# Heat and work in the canonical ensemble: comments in the margin

**1. Beside "a system in contact with a bath": the premises.**

- (P1) The system has a fixed particle number and a Hamiltonian $H(\lambda)$ that depends on one external parameter $\lambda$, such as a volume or a magnetic flux. The spectrum is discrete and has at least two distinct levels. The eigenvalues $E_i$ and the orthonormal eigenvectors $|i\rangle$ are differentiable in $\lambda$. The index $i$ counts states, so a degenerate level appears once for each of its states.
- (P2) System and bath together obey the von Neumann equation. Neither the bath Hamiltonian nor the coupling depends on $\lambda$. The coupling is weak, in the sense that its energy is omitted from the balance.
- (P3) Changes are quasi-static, which here means that at every stage the density operator of the system is $\rho=\sum_i p_i|i\rangle\langle i|$, with $p_i>0$ and $\sum_i p_i=1$.
- (P4) All sums converge and may be differentiated term by term.

Heat and work count as positive when the system receives them. Energy and entropy are defined by

$$U=\sum_i p_iE_i,\qquad S=-k_B\sum_i p_i\ln p_i .$$

A state is called canonical at a temperature $0<T<\infty$ if

$$p_i=\frac{e^{-\beta E_i}}{Z},\qquad Z=\sum_i e^{-\beta E_i},\qquad \beta=\frac{1}{k_BT}. \tag{1}$$

Its free energy is $F=-k_BT\ln Z$. Angle brackets denote averages with the weights $p_i$.

**2. Beside the product rule: which term is work?**

Differentiating the definition of $U$ gives

$$dU=\sum_i E_i\,dp_i+\sum_i p_i\,dE_i . \tag{2}$$

To name the two terms, follow the energy supplied by the source that controls $\lambda$. For system and bath together, the von Neumann equation $i\hbar\dot\rho_{\rm tot}=[H_{\rm tot},\rho_{\rm tot}]$ and the cyclic property of the trace give $\mathrm{Tr}(H_{\rm tot}\dot\rho_{\rm tot})=0$. The total energy therefore changes by $\mathrm{Tr}(\rho_{\rm tot}\,dH_{\rm tot})$. By (P2), $dH_{\rm tot}=dH$, which acts on the system and leaves the bath variables untouched. The energy delivered by the source, the work, is thus

$$\delta W=\mathrm{Tr}(\rho\,dH)=\sum_i p_i\langle i|dH|i\rangle ,$$

where the last step uses (P3).

The eigenvectors also move with $\lambda$, but their motion adds nothing to $dE_i$. Differentiating $E_i=\langle i|H|i\rangle$ and using $H|i\rangle=E_i|i\rangle$ gives the Hellmann–Feynman relation

$$dE_i=\langle i|dH|i\rangle+E_i\,d\langle i|i\rangle=\langle i|dH|i\rangle ,$$

because the norm is constant. The remainder $dU-\delta W$ is the energy lost by the bath, which is the heat. Hence

$$\delta W=\sum_i p_i\,dE_i,\qquad \delta Q=\sum_i E_i\,dp_i . \tag{3}$$

Work moves the levels at given populations, and heat changes the populations of given levels. Equation (1) has not been used so far.

**3. Beside "quasi-static": why (P3) is needed.**

Let $\rho$ have off-diagonal elements $\rho_{ij}$ in the energy basis, and put $p_i=\rho_{ii}$. Equation (2) still holds, but the work becomes

$$\mathrm{Tr}(\rho\,dH)=\sum_i p_i\,dE_i+\sum_{i\ne j}\rho_{ij}\langle j|dH|i\rangle .$$

For a system disconnected from the bath this is the whole of $dU$. Comparison with (2) shows that $\sum_iE_i\,dp_i$ then equals the off-diagonal sum. Populations can thus change without any bath, and the energy that goes with such a change is work. Premise (P3) removes this contribution.

**4. Beside $\delta Q=T\,dS$: where normalisation enters.**

Since $\sum_i p_i=1$, we have $\sum_i dp_i=0$. The differential of the entropy is therefore

$$dS=-k_B\sum_i(\ln p_i+1)\,dp_i=-k_B\sum_i\ln p_i\,dp_i .$$

In a canonical state $\ln p_i=-\beta E_i-\ln Z$. The term $\ln Z$ is the same for every $i$ and drops out by the same normalisation, which leaves $dS=k_B\beta\sum_iE_i\,dp_i$, or

$$\sum_i E_i\,dp_i=T\,dS . \tag{4}$$

Equation (1) was used at the point where the differential is taken, so (4) holds at each point of a path of canonical states. Along such a path $S$ changes by $\int\delta Q/T$. It therefore agrees with the Clausius entropy up to an additive constant.

**5. Beside $\delta W=(dF)_T$: what the subscript means.**

Inserting $\ln p_i=-\beta E_i-\ln Z$ into the definition of $S$ gives $S=U/T+k_B\ln Z$, that is, $F=U-TS$. Now let both $T$ and $\lambda$ vary, and write $G_i=dE_i/d\lambda$. From (1),

$$d\ln Z=-U\,d\beta-\beta\langle G\rangle\,d\lambda . \tag{5}$$

With $d\beta=-dT/(k_BT^2)$ it follows that

$$dF=-k_B\ln Z\,dT-k_BT\,d\ln Z=\frac{F-U}{T}\,dT+\langle G\rangle\,d\lambda=-S\,dT+\sum_i p_i\,dE_i .$$

Define the generalised force $X=-\langle G\rangle$. Then

$$\sum_i p_i\,dE_i=(dF)_T=-X\,d\lambda,\qquad X=-\left(\frac{\partial F}{\partial\lambda}\right)_T . \tag{6}$$

The symbol $(dF)_T$ stands for $dF+S\,dT$, the part of $dF$ that is due to $d\lambda$. The step itself need not be isothermal. For a finite path $W=\Delta F+\int S\,dT$, which reduces to $W=\Delta F$ on an isotherm.

For $\lambda=V$ the force is the pressure, $P=-\sum_ip_i\,dE_i/dV$, and (2), (4) and (6) combine to

$$dU=T\,dS-P\,dV .$$

For a magnetic flux, $\lambda=\Phi$, the work is $I\,d\Phi$, where $I=\langle dE/d\Phi\rangle$ has the dimension of a current.

**6. Beside "measure energies from the ground state": what this changes.**

Replace every $E_i$ by $E_i+c(\lambda)$. The factor $e^{-\beta c}$ cancels in (1), so $p_i$ and $S$ are unchanged. The heat is unchanged too, because $c\sum_i dp_i=0$. The work gains $dc$, and $U$ and $F$ each gain $c$. If energies are measured from a ground level $E_0(\lambda)$, the change $\Delta E_0$ has to be added back to obtain the work done by the source.

**7. Beside the symbol $\delta$: why heat and work depend on the path.**

Differentiating $\ln p_i=-\beta E_i-\ln Z$ and using (5) gives

$$dp_i=-p_i\left[(E_i-U)\,d\beta+\beta\,(G_i-\langle G\rangle)\,d\lambda\right]. \tag{7}$$

Write $\mathrm{Cov}(E,G)=\langle EG\rangle-\langle E\rangle\langle G\rangle$ and $\mathrm{Var}(E)=\mathrm{Cov}(E,E)$. The variance is positive by (P1) and (P3). Multiplying (7) by $E_i$ and summing yields

$$\delta Q=\frac{\mathrm{Var}(E)}{k_BT^2}\,dT-\frac{\mathrm{Cov}(E,G)}{k_BT}\,d\lambda . \tag{8}$$

The coefficient of $dT$ is the heat capacity at fixed $\lambda$. The second term is the heat exchanged when the levels move at fixed temperature.

The form $\delta W=\langle G\rangle\,d\lambda$ has no $dT$ term. For it to be the differential of a function of $T$ and $\lambda$, equality of the mixed derivatives would require $\partial\langle G\rangle/\partial T=0$. Equation (7) gives instead

$$\left(\frac{\partial\langle G\rangle}{\partial T}\right)_\lambda=\frac{\mathrm{Cov}(E,G)}{k_BT^2}.$$

Wherever this covariance is nonzero, the work depends on the path, and so does the heat $\Delta U-W$.

**8. Beside "at fixed $p_i$": does the state stay canonical?**

Start from a canonical state at $(\lambda_A,T_A)$ and move to $\lambda_B$ with all $p_i$ fixed. By the adiabatic theorem, this describes a system disconnected from the bath in the limit of slow driving, provided its levels do not cross. No heat flows, and $S$ is constant.

Suppose the final state is canonical at some temperature $T_B$. Each ratio of populations can then be written at either end:

$$\ln\frac{p_j}{p_i}=\frac{E_i^A-E_j^A}{k_BT_A}=\frac{E_i^B-E_j^B}{k_BT_B}.$$

With $s=T_B/T_A$, a positive number independent of $i$ and $j$, this says

$$E_i^B-E_j^B=s\,(E_i^A-E_j^A)\quad\text{for all } i,j,\qquad T_B=s\,T_A . \tag{9}$$

Conversely, let all gaps scale by one factor $s>0$. Then $E_i^B=sE_i^A+c$ with a common $c$, and

$$e^{-E_i^B/(k_BsT_A)}=e^{-c/(k_BsT_A)}\,e^{-E_i^A/(k_BT_A)} .$$

The common factor cancels on normalisation, so the old populations are canonical at $sT_A$.

A change at fixed $p_i$ thus ends in a canonical state **if and only if all gaps scale by one factor $s>0$, and the temperature then scales by $s$**. The state is canonical throughout if this holds at each intermediate $\lambda$.

Two levels that do not cross meet the condition, since they have a single gap. A harmonic oscillator meets it with $s=\omega_B/\omega_A$. Free nonrelativistic particles in a cubic box with hard walls have $E_i\propto V^{-2/3}$, so that $TV^{2/3}$ is constant, and (6) gives $P=\frac{2}{3}\,\frac{U}{V}$. If the gaps scale by different factors $s_{ij}$, each pair of levels has a population ratio that corresponds to its own temperature $s_{ij}T_A$, and no single temperature describes the state.

**9. Beside "adiabatic": zero heat does not imply fixed populations.**

The statement $\delta Q=0$ is one condition, whereas $dp_i=0$ is one condition for each state. Keep the system canonical with a bath whose temperature is adjusted so that (8) vanishes. This defines the canonical isentrope,

$$\frac{dT}{T}=b\,d\lambda,\qquad b=\frac{\mathrm{Cov}(E,G)}{\mathrm{Var}(E)} .$$

Putting $d\beta=-\beta b\,d\lambda$ into (7) gives

$$dp_i=-\beta p_i\left[G_i-\langle G\rangle-b\,(E_i-U)\right]d\lambda .$$

All the $dp_i$ vanish if and only if $G_i-G_j=b\,(E_i-E_j)$ for every pair. This is the differential form of (9), with $d\ln s=b\,d\lambda$. Otherwise the populations are rearranged along the isentrope, although $\sum_iE_i\,dp_i=0$.

**10. Beside "reversible work": the cost of fixed populations.**

Let $p$ be canonical at $T$, and let $q$ be any normalised set of positive populations on the same levels. Equation (1) gives $E_i=F-k_BT\ln p_i$. Averaging this with the weights $q_i$ and subtracting $TS[q]$ gives

$$U[q]-TS[q]-F=k_BT\,D(q\|p),\qquad D(q\|p)=\sum_i q_i\ln\frac{q_i}{p_i}. \tag{10}$$

The inequality $\ln y\le y-1$ implies $-D\le\sum_i(p_i-q_i)=0$, with equality if and only if $q=p$.

Apply (10) at $\lambda_B$, with $q$ equal to the initial populations $p^A$. Then $S[q]=S_A$, and the work at fixed populations is $W_{\rm fix}=U[q]-U_A$. Choose first for $p$ the canonical populations $p^B$ at $(\lambda_B,T_A)$. Since $F_A=U_A-T_AS_A$ and the isothermal work is $W_T=F_B-F_A$,

$$W_{\rm fix}-W_T=k_BT_A\,D(p^A\|p^B)\ge0 . \tag{11}$$

Choose next the end point $p^*$ of the canonical isentrope, at temperature $T^*$. It has $F^*=U^*-T^*S_A$, and the work needed to reach it is $W_S=U^*-U_A$, so

$$W_{\rm fix}-W_S=k_BT^*D(p^A\|p^*)\ge0 . \tag{12}$$

The difference (12) vanishes if and only if $p^A$ is still canonical at $\lambda_B$, which is condition (9).

**11. Beside the result: flux tuning of a transmon, in numbers.**

Model an aluminium transmon as a capacitor shunted by two identical Josephson junctions, in a loop without self-inductance and at zero offset charge. A flux $\Phi$ through the loop sets the junction phases to $\varphi\pm\pi\Phi/\Phi_0$, where $\Phi_0=h/2e$. Each junction contributes $-E_{J0}/2$ times the cosine of its phase, and adding the two cosines gives

$$H=4E_C\hat N^2-E_J\cos\varphi,\qquad E_J=E_{J0}\cos\frac{\pi\Phi}{\Phi_0}.$$

Here $E_C$ is the charging energy, $\hat N$ counts transferred Cooper pairs, $[\varphi,\hat N]=i$, and $0\le\Phi<\Phi_0/2$.

Expand $\cos\varphi$ to fourth order. The quadratic part is an oscillator with quantum $\varepsilon=\sqrt{8E_JE_C}$ and $\varphi=(2E_C/E_J)^{1/4}(a+a^\dagger)$, where $a$ is its lowering operator. Since $\langle n|(a+a^\dagger)^4|n\rangle=6n^2+6n+3$, the term $-E_J\varphi^4/24$ shifts level $n$ in first order by $-E_C(2n^2+2n+1)/4$. Thus

$$E_0=-E_J+\frac{\varepsilon}{2}-\frac{E_C}{4},\qquad E_n-E_0=n\varepsilon-\frac{n(n+1)}{2}E_C . \tag{13}$$

The model is defined as the four levels $n=0,1,2,3$ of (13), and all numbers below belong to this model.

The gap below level $n$ is $\varepsilon-nE_C$. Between two fluxes it scales by $s_n=(\varepsilon_B-nE_C)/(\varepsilon_A-nE_C)$, so that

$$s_1-s_2=\frac{E_C\,(\varepsilon_A-\varepsilon_B)}{(\varepsilon_A-E_C)(\varepsilon_A-2E_C)} .$$

The anharmonicity therefore violates (9) whenever the flux changes $\varepsilon$.

Take the assumed parameters $E_C/h$ = 0.25 GHz and $E_{J0}/h$ = 20 GHz. Start from the canonical state at $T_A$ = 100 mK and raise the flux from $\Phi_A=0$ to $\Phi_B=\Phi_0/3$, which halves $E_J$. The qubit frequency $(E_1-E_0)/h$ falls from 6.075 GHz to 4.222 GHz. The ground level rises by $\Delta E_0/h$ = 9.074 GHz, which by comment 6 enters the work on every route and does not enter the heat. In the table, $p^A$ and $p^B$ are the canonical populations at $T_A$ for the two fluxes.

| $n$ | Gap below $n$ at A, over $h$ (GHz) | Gap below $n$ at B, over $h$ (GHz) | $p_n^A$ | $p_n^B$ | $s_nT_A$ (mK) |
|---|---|---|---|---|---|
| 0 | – | – | 0.945 | 0.866 | – |
| 1 | 6.075 | 4.222 | 0.0512 | 0.114 | 69.5 |
| 2 | 5.825 | 3.972 | 0.00313 | 0.0170 | 68.2 |
| 3 | 5.575 | 3.722 | 2.16 × 10⁻⁴ | 0.00284 | 66.8 |

*Isothermal route.* As the gaps narrow, the excited levels gain population, and $S/k_B$ rises from 0.225 to 0.458. Integrating $\sum_nE_n\,dp_n$ along the ramp gives $Q/h$ = 485.5 MHz, and the end states give $T_A\Delta S/h$ = 485.5 MHz, as (4) requires. Integrating $\sum_np_n\,dE_n$ gives $W_T/h$ = 8.891 GHz, and the end states give $\Delta F/h$ = 8.891 GHz, as (6) requires.

*Fixed populations.* Now $Q=0$, and (13) gives $W_{\rm fix}=\Delta E_0+\langle n\rangle_A(\varepsilon_B-\varepsilon_A)$. The three pair temperatures in the last column differ, so the final state is not canonical. Reconnecting the bath at $T_A$, with the flux held at $\Phi_B$, takes the populations to $p^B$ without further work.

*Canonical isentrope.* Solving $S(T^*,\Phi_B)=S_A$ gives $T^*$ = 69.3 mK, which lies between the highest and the lowest pair temperature.

How far from canonical does the state drift when the flux is raised at fixed populations? The plot shows the three pair temperatures $s_nT_A$ against the final flux, each measured from the temperature $T^*$ of the canonical isentrope at that flux, for $T_A$ = 100 mK, $E_C/h$ = 0.25 GHz and $E_{J0}/h$ = 20 GHz. Under condition (9) all three curves would stay at zero, but they fan out as the flux grows and span 2.7 mK at $\Phi_B$.

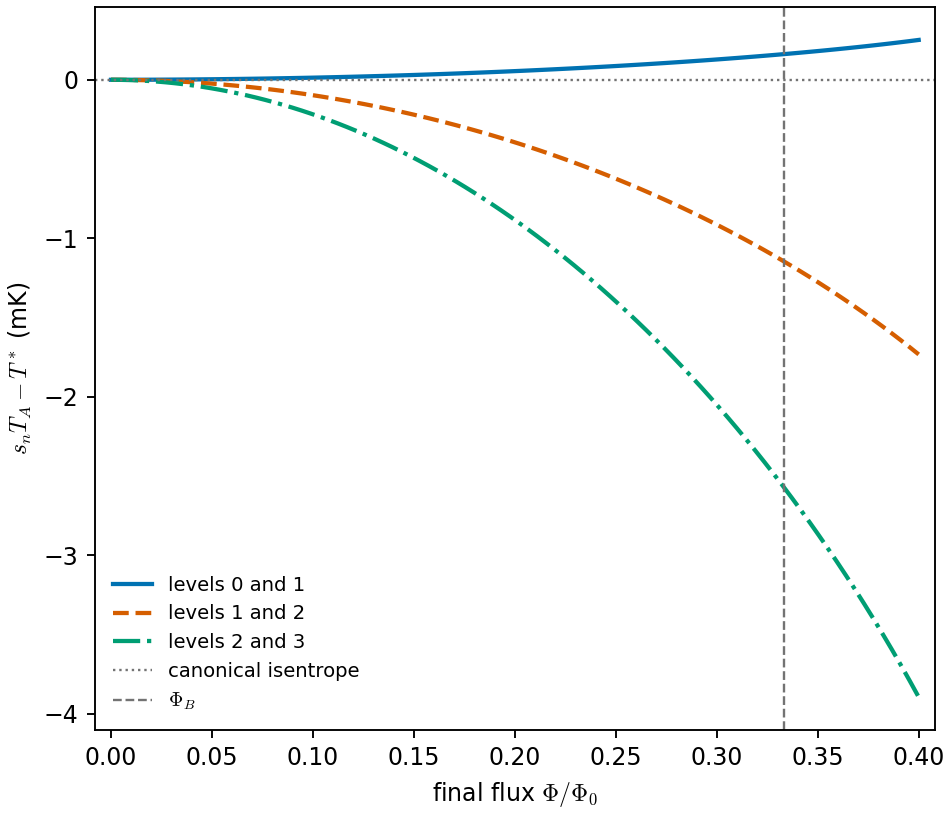

| Route | $(W-\Delta E_0)/h$ (MHz) | $Q/h$ (MHz) | $(\Delta U-\Delta E_0)/h$ (MHz) |
|---|---|---|---|
| Isothermal | -182.774 | 485.491 | 302.717 |
| Fixed populations | -107.691 | 0 | -107.691 |
| Fixed populations, then bath at $T_A$ | -107.691 | 410.408 | 302.717 |
| Canonical isentrope | -107.700 | 0 | -107.700 |

The first and third routes join the same two states and share $\Delta U$. The third takes more work and less heat, by the amount (11), $k_BT_AD(p^A\|p^B)/h$ = 75.1 MHz. The second and fourth routes both have zero heat and constant entropy. Their works differ by the amount (12), $k_BT^*D(p^A\|p^*)/h$ = 8.4 kHz, which is nonzero because the gaps of the model do not scale by a common factor.